Pick one fluorine atom in 1 mol/L hydrofluoric acid and follow it while sodium hydroxide is added at constant volume. It exchanges between HF, bifluoride and free fluoride, and the band thicknesses in panel (a) give its chances of being in each. Panel (b) turns these equilibrium populations into a silicon dioxide etch rate, using an empirical law linear in HF and HF$_2^-$. The coefficients are rough, the solution is treated as ideal with everything dissolved, and rates below about 1 nm/min are extrapolations.

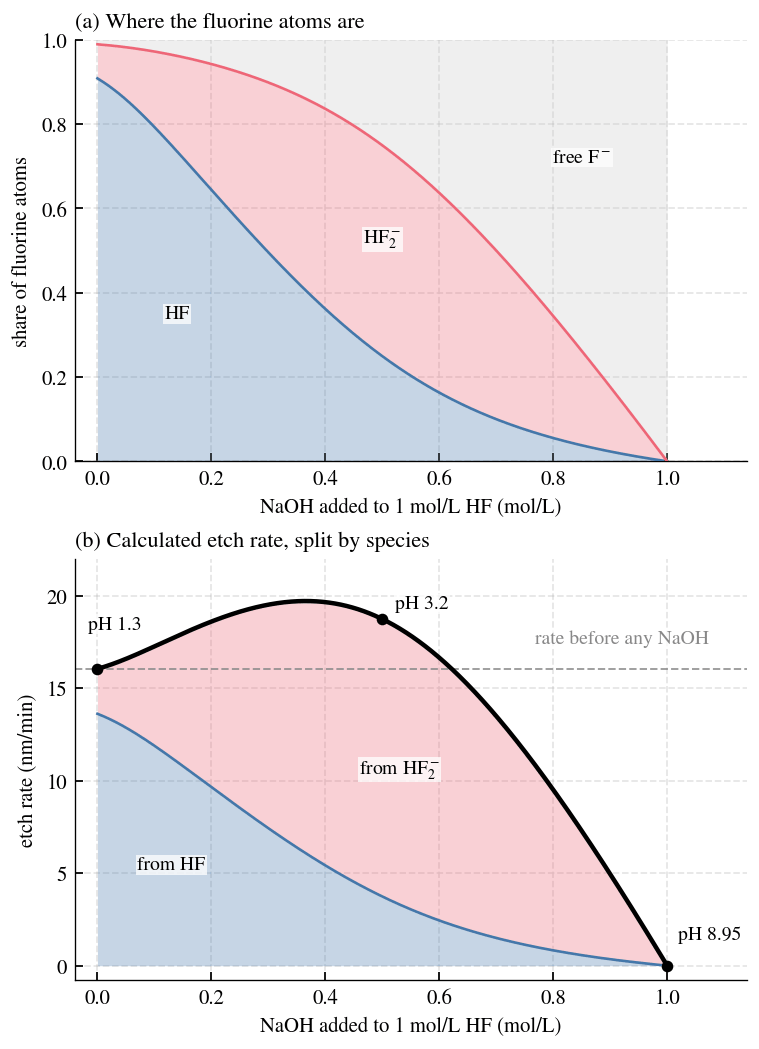

**1. Where is the atom most likely to be after 0.5 mol/L of NaOH?**

Go up the vertical line at 0.5 in panel (a). The blue and grey bands are equally thick, and the salmon band matches the two together. The atom therefore has an even chance of being in bifluoride. Since each such ion holds two fluorine atoms, the three species have equal concentrations.

**2. How much does the atom's contribution to etching change when it moves from HF into bifluoride?**

Stay at 0.5 and divide each band in (b) by its counterpart in (a). HF gives about $3.75/0.25=15$ nm/min per mol/L of fluorine atoms; bifluoride gives about $15/0.5=30$. The move doubles the atom's contribution. Becoming free fluoride reduces it to zero, because the rate law has no term for that ion.

**3. What must the two boundaries in (a) be doing where the black curve in (b) peaks?**

Let $B$ and $S$ be the heights of the blue and salmon curves in (a). In nm/min, the rate is

$$R=15B+30(S-B)=30S-15B.$$

At the maximum, the salmon curve must fall half as steeply as the blue one. Find the summit in (b), go up to the same addition in (a), and compare the tangents there.

In net terms, for every two atoms leaving HF, one now enters bifluoride and one becomes free. The loss of $2\times15$ is exactly repaid by the gain of 30. To the left of the summit, a smaller fraction goes free and etching speeds up; to the right, a larger fraction does and etching slows.

**4. Near neutralisation, does one hydroxide ion free one fluorine atom?**

At 0.9, the salmon curve shows about 0.18 mol/L of fluorine atoms still bound to protons, yet only 0.1 mol/L of hydroxide remains to be added. Each hydroxide must free about 1.8 atoms on average.

Removing the proton from HF frees one atom; removing it from HF$_2^-$ frees two. If a fraction $x$ of the remaining protons sits in bifluoride, $1+x\approx1.8$, so $x\approx0.8$. Our atom usually leaves with a partner.

The etch rate tests this count. Per mole of protons, bifluoride is worth $2\times30=60$ and HF 15, giving

$$R\approx0.1\,(0.8\times60+0.2\times15)=5.1\ \text{nm/min}.$$

Check that against the black curve at 0.9.